When an alloy such as Al–Zn starts to unmix, zinc-rich and zinc-poor regions must share one strained lattice, and this elastic cost lowers the onset temperature. The curves come from isotropic elasticity with mean-field thermodynamics and rough inputs for aluminium. They describe a film of thickness $h$ on a substrate of equal stiffness, with a composition wave of wavelength $\lambda$ running along the film.

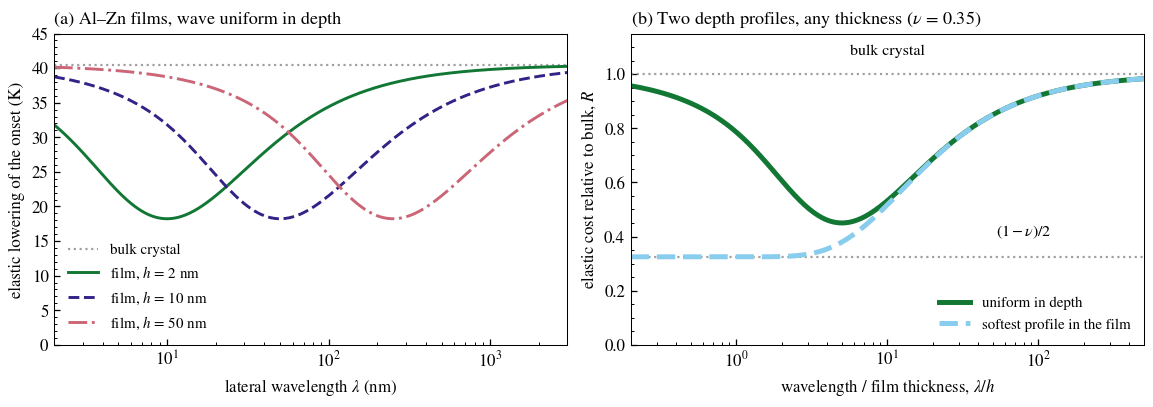

**Prediction: lower Poisson's ratio $\nu$ from 0.35 to 0.20 in film and substrate, and keep Young's modulus $E$ and everything else fixed. The green minimum in panel (b) will rise, while the three minima in panel (a) will sink.**

Start in panel (b) with the vertical gap between the upper dotted line and the lowest point of the green curve. This gap is the relief that the free surface provides. For a given wave shape it equals $(1+\nu)$ times a function of $\lambda/h$ alone. The whole gap therefore shrinks by the factor $1.20/1.35 = 0.89$, and the minimum stays at the same $\lambda/h$. Scale the gap you read and subtract it from 1: the new minimum lies at $R \approx 0.51$.

Panel (a) shows kelvins, so the bulk cost matters too. In the bulk, each layer of the wave is stressed along two directions at once, and the cost scales as $E/(1-\nu)$. The dotted line must drop from about 40.5 K to

$$40.5\ \text{K}\times\frac{0.65}{0.80}\approx 32.9\ \text{K}.$$

The new minima then lie at $0.51\times 32.9\ \text{K}\approx 17\ \text{K}$. Compare that with the present ones: they have moved far less than the dotted line above them. The wavelengths of the minima, and those at which the curves cross, do not change.

One level should not move at all in kelvins. The pale blue plateau in panel (b) will rise from 0.325 to 0.40, but multiplied by the bulk value it gives 13.2 K both before and after. Here the wave fades exponentially with depth, and the surface relaxes every stress except one, parallel to the surface and perpendicular to the wave's direction. A single stress costs energy in proportion to $E/2$, without $\nu$. Poisson's ratio thus sets how much a buried wave pays, but not the least that a surface wave can pay.

All these temperatures are the elastic part only. Bonds missing at the faces of a 2 nm film lower its onset by a similar or larger amount.

Now try $\nu = 0$, again at fixed $E$. Scale the gap you read in panel (b) by $1/1.35$ and the bulk line by $0.65$. The minima in panel (a) should come out between 15 and 16 K, under a bulk line near 26 K.